A two-wave model of the emissivity of a good conductor

Student: I have a flat, opaque metal electrode on a wafer at 1000 K, and I need its thermal emission. You want to start from reflection. Why should a reflectance know anything about emission?

Lecturer: Let us find out with two waves. Take one frequency ω, one angle θ from the surface normal and one polarisation, s or p. The surface is smooth and isotropic, so an arriving plane wave can go to two places: into its specular partner or into the metal. I call the vacuum wave number 1 and the wave in the metal number 2. Amplitudes are scaled so that their squared moduli are photon fluxes, and fields vary as exp(−iωt).

Student: The metal has countless electrons. One wave cannot stand for all of them.

Lecturer: At one frequency and in one channel, a linear load enters the boundary condition through one complex number, the ratio of tangential E to tangential H. I write it as ζ Z₀, where Z₀ is the impedance of vacuum. Nyquist's theorem then lets me replace a load in thermal equilibrium by its reactance and a matched line of impedance Re ζ, which carries thermal waves towards the surface. That line is wave 2.

Student: And ζ for a metal?

Lecturer: Here are the premises of the model. The resistivity ρ is real and independent of frequency, the displacement current in the metal is dropped, and the wave in the metal runs along the normal whatever θ is. Maxwell's equations then give k² = iωμ₀/ρ and E/H = ωμ₀/k. Dividing by Z₀,

ζ = (1 − i) s, with s = √(ε₀ωρ/2).

So the resistance and the size of the reactance are the same number s.

Student: Where does the angle come in?

Lecturer: Through the vacuum side. In units of Z₀, the ratio of tangential E to tangential H in the arriving wave is

η = 1/cos θ for s polarisation,
η = cos θ for p polarisation.

Joining a line η to a line s through the reactance −is gives a 2 × 2 scattering matrix S:

S₁₁ = (ζ − η)/(ζ + η)
S₁₂ = S₂₁ = 2√(ηs)/(ζ + η)
S₂₂ = (η − s − is)/(ζ + η)

It is unitary, since no photon is lost at the junction itself, and it is symmetric, which is reciprocity.

Student: Fine, now make it glow.

Lecturer: Let wave 2 arrive with the mean photon number n = 1/(exp(ħω/k_BT) − 1), and leave the vacuum input dark. The outgoing vacuum wave carries |S₁₂|² n photons. A black body would fill it with n. The emissivity is therefore

e = |S₁₂|² = 1 − |S₁₁|² = 1 − R.

The second equality is unitarity. That is Kirchhoff's law for this channel.

Student: You cheated a little. Kirchhoff's law is an equilibrium statement, and your vacuum is dark.

Lecturer: The equilibrium I used is that of the metal alone. If I also fill the vacuum input with n, uncorrelated with wave 2, the output is Rn + (1 − R)n = n, so full equilibrium is preserved. Removing the vacuum input removes the term Rn and leaves the emitted term as it was.

Student: Another objection. The wave that leaves to the right was paired with one that arrived from the left. Absorptivity in the direction of emission refers to a wave arriving from the right.

Lecturer: A half turn about the normal exchanges the two, and an isotropic surface is unchanged by it. So R is the same for both, and e(θ, pol) = 1 − R(θ, pol) holds with both sides taken at the same direction.

Student: Then give me the emissivities.

Lecturer: Write μ = cos θ and insert the two values of η into |S₁₂|²:

e_s = 4sμ/(1 + 2sμ + 2s²μ²)
e_p = 4sμ/(μ² + 2sμ + 2s²)

At normal incidence both become e(0) = 4s/(1 + 2s + 2s²). These are closed forms for any s in the model. For s → 0 at a fixed angle below grazing they turn into the Hagen–Rubens statements:

e(0) → 4s = 2√(2ε₀ωρ)
e_s → e(0) cos θ
e_p → e(0)/cos θ

Student: The last one is absurd. Near grazing it exceeds one.

Lecturer: The limit form does, once cos θ < 4s. The closed form does not. Differentiate e_p: its slope has the sign of 2s² − μ², so for √2 s < 1 the maximum sits at cos θ = √2 s, and its height is 2√2 − 2 = 0.828, whatever s is. Beyond it e_p falls to zero at grazing.

Student: I want numbers for my electrode.

Lecturer: I take a model metal with an assumed resistivity of 4 × 10⁻⁵ Ω cm at 1000 K. Choose ħω = 3k_BT, a photon energy of 0.259 eV. Then s = 0.0264. At cos θ = 1/2 the closed forms and the limit forms compare as follows.

polarisation | closed form | limit form
s | 0.0514 | 0.0527
p | 0.190 | 0.211

The maximum of e_p lies at θ = 87.9°.

The closed form of e_p is set against its limit form 4s/cos θ, as a function of cos θ at fixed s = 0.0264. The two run close together near normal incidence, at the right. Towards grazing the limit form climbs past the black-body value of one, while the closed form stays below it, passes its maximum at cos θ = √2 s and turns down.

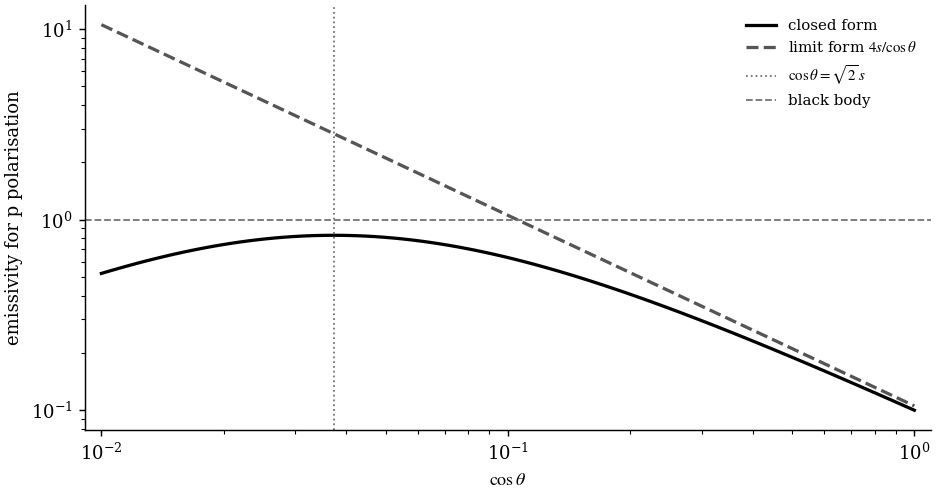

Student: My wafer radiates into the whole half space. Do I average over angle?

Lecturer: Yes, with the projected area. Unpolarised black-body radiation has equal parts of s and p, and the normalised weight is 2μ dμ from μ = 0 to 1. The hemispherical emissivity is

h = ∫₀¹ (e_s + e_p) μ dμ.

Student: With those denominators? That will be a mess.

Lecturer: Look at the p part first. Put D = μ² + 2sμ + 2s². Then μ² = D − s dD/dμ, so the integrand 4sμ²/D splits into a constant and a logarithmic derivative:

h_p = 4s [1 − s ln((1 + 2s + 2s²)/(2s²))].

For the s part put D = 1 + 2sμ + 2s²μ². Then 2s²μ² = D − (dD/dμ)/(2s), and

h_s = (2/s) [1 − ln(1 + 2s + 2s²)/(2s)].

The sum is h = h_s + h_p.

Student: And the famous 4/3?

Lecturer: Let s go to zero. In h_p the product of s and the logarithm vanishes, which leaves 4s. In h_s, expand ln(1 + 2s + 2s²) = 2s − 4s³/3 + …, which leaves 4s/3. Together h → 16s/3, while e(0) → 4s. Hence

h/e(0) → 4/3.

The p waves supply three quarters of the hemispherical emission in this limit, and the s waves one quarter.

Student: But I have a finite s. How near am I?

Lecturer: Keep the same model metal and temperature, and lower the frequency.

ħω/k_BT | s | e(0) | h | h/e(0)
3 | 0.0264 | 0.100 | 0.121 | 1.208
0.03 | 0.00264 | 0.0105 | 0.0137 | 1.309
0.0003 | 2.64 × 10⁻⁴ | 0.00105 | 0.00140 | 1.330

The ratio climbs towards 4/3 from below down the table. The logarithm in h_p makes the approach slower than proportional to s: the correction divided by s still grows as s → 0.

Student: Perhaps the shortfall in the first row comes from your crude surface. You forced the wave in the metal to run along the normal.

Lecturer: Then compare with the Fresnel formulas for a metal with relative permittivity ε = 1 + i/(ε₀ωρ), which restore both the displacement current and the tilt of the wave. With q = √(ε − sin²θ),

r_s = (μ − q)/(μ + q), r_p = (εμ − q)/(εμ + q).

Integrating 1 − |r|² numerically over angle for the first row gives h = 0.121, against 0.121 from the closed form. The relative difference is 0.082 %. The shortfall from 4/3 is therefore present in the Fresnel result too.

Student: One frequency is still not my wafer. It radiates a whole spectrum.

Lecturer: Then weight with Planck's law. With x = ħω/k_BT, the black-body spectrum is proportional to x³/(eˣ − 1), and ρ is still independent of frequency over the whole of it. Write s = s_T √x, where

s_T = √(ε₀ρk_BT/(2ħ)).

In the Hagen–Rubens limit the spectral emissivity is 4s_T √x, so the total normal emissivity is

E_n = 4s_T Γ(9/2) ζ_R(9/2)/(π⁴/15).

Here ζ_R is the Riemann zeta function. The numerator comes from ∫₀^∞ x^(7/2)/(eˣ − 1) dx and the denominator from the same integral with x³.

Student: People quote that as a number times √(ρT).

Lecturer: It is the same formula, since s_T is proportional to √(ρT). With ρ in Ω cm and T in K,

E_n = 0.575 √(ρT).

For the model metal this gives 0.115.

Student: And if I do not take the limit?

Lecturer: Then average the closed forms e(0) and h over the Planck spectrum numerically, with s = s_T √x inside them. The results for the model metal at 1000 K are:

quantity | closed forms | Hagen–Rubens limit
total normal | 0.108 | 0.115
total hemispherical | 0.129 | 0.153
ratio | 1.20 | 4/3

The limit column keeps the ratio 4/3 because every frequency has that same ratio there, so the Planck weights cancel.

Student: So if I measure along the normal and multiply by 4/3, I overestimate the radiated power.

Lecturer: For this model metal, yes, by the factor (4/3)/(1.20) = 1.11. With the closed-form value, the electrode emits 7.34 kW/m² into the half space.

Student: Let me say it back. Unitarity of two waves gives e = 1 − R. The vacuum impedance puts cos θ into s and 1/cos θ into p. And 4/3 is what remains when s goes to zero.

Lecturer: Yes. The product ρT decides how near the total emissivities are to that limit, because s_T contains ρ and T through this product and nothing else about the metal enters the model.